\section{How the decay of an emitter responds to its cavity}

\subsection{Model and conventions}

A point defect in a semiconductor microcavity is modelled as a two-level emitter coupled to one cavity mode at the same frequency. The premises are the rotating-wave approximation, Markovian loss into empty surroundings, no pump, no pure dephasing and at most one excitation. In the frame rotating at the common frequency,
\begin{equation}
\dot\rho=-i\,[\,g(a^\dagger\sigma+\sigma^\dagger a),\rho\,]+\kappa\,\mathcal D[a]\rho+\gamma\,\mathcal D[\sigma]\rho ,\qquad
\mathcal D[L]\rho=L\rho L^\dagger-\tfrac12\{L^\dagger L,\rho\}.
\label{eq:master}
\end{equation}
Here $\kappa$ and $\gamma$ are decay rates of populations, so amplitudes decay at $\kappa/2$ and $\gamma/2$. The coupling $g$ is an angular frequency, and without loss the two resonances lie $2g$ apart. Eigenvalues $E$ are likewise given as angular frequencies, with amplitudes evolving as $e^{-iEt}$.

The jump terms $L\rho L^\dagger$ carry population from the one-excitation block of $\rho$ to the vacuum, and nothing returns. The Liouvillian is therefore block triangular, and its eigenvalues are those of its diagonal blocks. In the basis (emitter excited, photon in cavity) the one-excitation block $X$ obeys
\begin{equation}
\dot X=-i(MX-XM^\dagger),\qquad
M=\begin{pmatrix}-i\gamma/2 & g\\ g & -i\kappa/2\end{pmatrix}.
\label{eq:M}
\end{equation}
Its Liouvillian eigenvalues are $-i(E_j-E_k^*)$, where $E_j$ and $E_k$ are eigenvalues of $M$. The trace and determinant of $M$ give
\begin{equation}
E_\pm=-\frac{i(\kappa+\gamma)}{4}\pm\sqrt{g^2-\frac{(\kappa-\gamma)^2}{16}} .
\label{eq:E}
\end{equation}

Take $\kappa>\gamma$ and write $\Delta=\kappa-\gamma$ and $s=\sqrt{\Delta^2-16g^2}$. For an emitter excited at $t=0$, the exponential of $-iMt$ gives the amplitude
\begin{equation}
c_e(t)=e^{-(\kappa+\gamma)t/4}\left[\cosh\frac{st}{4}+\frac{\Delta}{s}\sinh\frac{st}{4}\right].
\label{eq:ce}
\end{equation}
The response to be predicted is that of the slow population rate $\Gamma=-2\max_j\operatorname{Im}E_j$. Three cases follow.

\begin{itemize}
\item For $\Delta>4g$, $s$ is real. At late times $|c_e|^2$ is proportional to $e^{-\Gamma t}$, with
\begin{equation}
\Gamma=\frac{\kappa+\gamma-s}{2}=\gamma+\frac{8g^2}{\Delta+s}.
\label{eq:Gamma}
\end{equation}
The second form follows from $\Delta^2-s^2=16g^2$. For $\kappa\gg g,\gamma$ both $\Delta$ and $s$ approach $\kappa$, which gives the Purcell limit
\begin{equation}
\Gamma\simeq\gamma+\frac{4g^2}{\kappa}.
\label{eq:purcell}
\end{equation}
\item For $\Delta<4g$, $s$ is imaginary. The population oscillates under an envelope that decays at $\Gamma=(\kappa+\gamma)/2$.
\item For $\Delta=4g$ the two eigenvalues meet. An eigenvector has the component ratio $(E+i\gamma/2)/g$ of photon to emitter, which becomes $-i$ for both signs in Eq.~\eqref{eq:E}. The eigenvectors coalesce, and this is the exceptional point. The bracket in Eq.~\eqref{eq:ce} becomes $1+\Delta t/4$, so a polynomial multiplies the exponential.
\end{itemize}

\subsection{The question}

The model starts from the assumed values $g=10$ ns$^{-1}$, $\kappa=200$ ns$^{-1}$ and $\gamma=1$ ns$^{-1}$. The exceptional point for this $g$ and $\gamma$ lies at $\kappa=4g+\gamma=41$ ns$^{-1}$, below the starting value of $\kappa$. In changes 1 to 4 one parameter is altered from the starting point and the other two are held. In which direction does $\Gamma$ move, and by how much?

\begin{enumerate}
\item The cavity loss $\kappa$ is doubled.
\item The coupling $g$ is doubled.
\item The emitter's own loss $\gamma$ is doubled.
\item The cavity loss is lowered to $\kappa=10$ ns$^{-1}$.
\item The cavity is first set to the exceptional point. Then $g$ is raised, or lowered, by $\delta=0.1$ ns$^{-1}$. The frequency splitting is asked for as well as $\Gamma$.
\end{enumerate}

\subsection{Prediction by reasoning}

\paragraph{Change 1.} It may seem that a leakier cavity must drain the emitter faster. The amplitude equations show why it does not. The photon amplitude obeys
\begin{equation}
\dot c_c=-\frac{\kappa}{2}c_c-ig\,c_e .
\label{eq:cc}
\end{equation}
For $\kappa\gg g,\gamma$ it follows the emitter, so that $c_c\simeq-2ig\,c_e/\kappa$. The leakage rate per emitter population is
\begin{equation}
\kappa\left|\frac{c_c}{c_e}\right|^2\simeq\frac{4g^2}{\kappa}.
\label{eq:leak}
\end{equation}
Doubling $\kappa$ doubles the chance that a photon leaves, but cuts the photon population to a quarter. The leakage through the cavity is halved. Hence $\Gamma$ falls, by about $2g^2/\kappa=1$ ns$^{-1}$ with the starting values.

\paragraph{Change 2.} The photon amplitude is proportional to $g$, so the leakage is proportional to $g^2$. Doubling $g$ makes it four times as large. Hence $\Gamma$ rises, by about $3\times4g^2/\kappa=6$ ns$^{-1}$.

\paragraph{Change 3.} The emitter's own loss acts in parallel with the leakage through the cavity. In the Purcell limit the two rates add, and the second does not contain $\gamma$. Hence $\Gamma$ rises by about the added loss, $1$ ns$^{-1}$.

\paragraph{Change 4.} Lowering $\kappa$ reverses the argument of change 1, so $\Gamma$ first rises. Carried on to the new value, Eq.~\eqref{eq:purcell} would give $\Gamma=41$ ns$^{-1}$. This step fails because the path crosses the exceptional point, and the photon no longer follows the emitter.

On the far side the component ratio of an eigenvector is $(-i\Delta/4\pm\Omega)/g$, with $\Omega=\sqrt{g^2-\Delta^2/16}$ real. Its modulus is 1. Each eigenvector is half photon and half emitter excitation, and its population decays at the mean of the two rates, $(\kappa+\gamma)/2$. The net change is still a rise. With Eq.~\eqref{eq:purcell} for the start, its size is about $2.50$ ns$^{-1}$.

\paragraph{Change 5.} Let $g_0=\Delta/4$ be the coupling at the exceptional point. Subtracting the mean eigenvalue from $M$ leaves a matrix $N$ with
\begin{equation}
N^2=(g^2-g_0^2)\,\mathbf 1 .
\label{eq:N}
\end{equation}
A change of $g$ enters $N^2$ linearly, so it enters the eigenvalues as a square root.

If $g$ is raised, $N^2$ is positive and the eigenvalues separate along the real axis. The frequencies split by about $2\sqrt{2g_0\delta}=2.83$ ns$^{-1}$, while $\Gamma$ stays at $(\kappa+\gamma)/2$. If $g$ is lowered, $N^2$ is negative and the eigenvalues separate along the imaginary axis. The frequencies stay together, and $\Gamma$ falls by about the same amount, $2\sqrt{2g_0\delta}$. Four times the change in $g$ gives about twice the effect.

\subsection{Calculation}

The starting value from Eq.~\eqref{eq:Gamma} is $\Gamma=3.03$ ns$^{-1}$. The same equation gives the new rates for changes 1 to 3, and $(\kappa+\gamma)/2$ gives that for change 4. All entries below are in ns$^{-1}$.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & New $\Gamma$ & Calculated shift & Estimated shift\\
\hline
1: $\kappa$ doubled & $2.01$ & $-1.03$ & $-1$\\
2: $g$ doubled & $9.39$ & $6.36$ & $6$\\
3: $\gamma$ doubled & $4.04$ & $1.01$ & $1$\\
4: $\kappa$ lowered & $5.50$ & $2.47$ & $2.50$\\
\hline
\end{tabular}
\end{center}

The four signs agree with the reasoning. The differences in size can be read from Eq.~\eqref{eq:Gamma}. In change 2 the shift exceeds the estimate: as $g$ grows, $s$ shrinks, and with it the denominator $\Delta+s$. The leakage thus grows by more than a factor of four.

In change 3 the shift exceeds the added loss. Differentiation at fixed $g$ and $\kappa$ gives
\begin{equation}
\frac{\partial\Gamma}{\partial\gamma}=\frac12\left(1+\frac{\Delta}{s}\right)>1\qquad(\Delta>4g),
\label{eq:dgamma}
\end{equation}
because $s<\Delta$. Extra emitter loss brings the two loss rates closer together, and this strengthens the leakage through the cavity.

The corresponding derivative with respect to the cavity loss is
\begin{equation}
\frac{\partial\Gamma}{\partial\kappa}=
\begin{cases}
\dfrac12, & 0<\Delta<4g,\\
\dfrac12\left(1-\dfrac{\Delta}{s}\right)<0, & \Delta>4g .
\end{cases}
\label{eq:dkappa}
\end{equation}
Since $\Gamma$ is continuous, it is largest at the exceptional point, where
\begin{equation}
\Gamma_{\max}=2g+\gamma .
\label{eq:max}
\end{equation}
For the model this is $21$ ns$^{-1}$. The path of change 4 climbs to this value and then descends to $5.50$ ns$^{-1}$. Doubling $\kappa$ from the end of that path raises $\Gamma$ to $10.5$ ns$^{-1}$. The same operation lowered $\Gamma$ in change 1. By Eq.~\eqref{eq:dkappa}, the sign of $\partial\Gamma/\partial\kappa$ tells on which side of the exceptional point the cavity lies.

Change 4, in which the cavity loss is lowered through the exceptional point, is followed in the plot of $\Gamma$ against $\kappa$, with $g=10$ ns$^{-1}$ and $\gamma=1$ ns$^{-1}$ held fixed. Read from right to left, the full result rises to a sharp maximum at the exceptional point and then falls. The Purcell limit, which lies close to it at large $\kappa$, keeps rising.

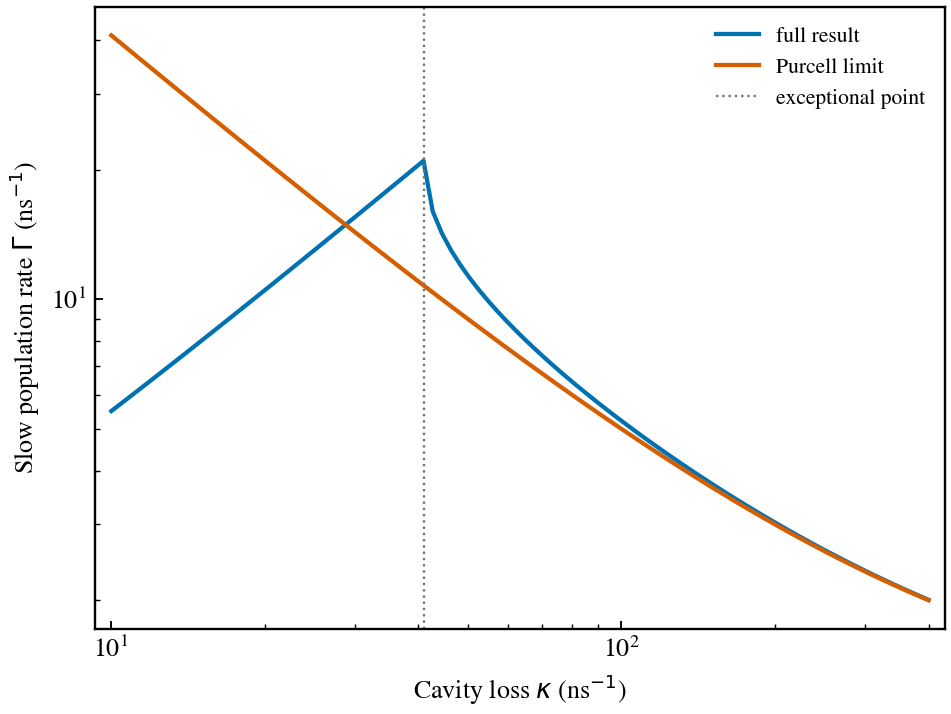

For change 5, Eq.~\eqref{eq:E} with $\Delta=4g_0$ gives the frequency splitting after a rise and the fall of the slow rate after a reduction:
\begin{equation}
E_+-E_-=2\sqrt{2g_0\delta+\delta^2},\qquad
\Gamma_{\max}-\Gamma=2\sqrt{2g_0\delta-\delta^2}.
\label{eq:split}
\end{equation}
Here $\Gamma_{\max}$ is the rate before the change. The splitting is $2.84$ ns$^{-1}$, which is $28.4$ times the change in $g$ that caused it. The fall of $\Gamma$ is $2.82$ ns$^{-1}$. A rise of $4\delta$ in place of $\delta$ gives a splitting of $5.71$ ns$^{-1}$, larger by a factor of $2.01$. The square-root law predicts a doubling, and the term $\delta^2$ in Eq.~\eqref{eq:split} supplies the excess.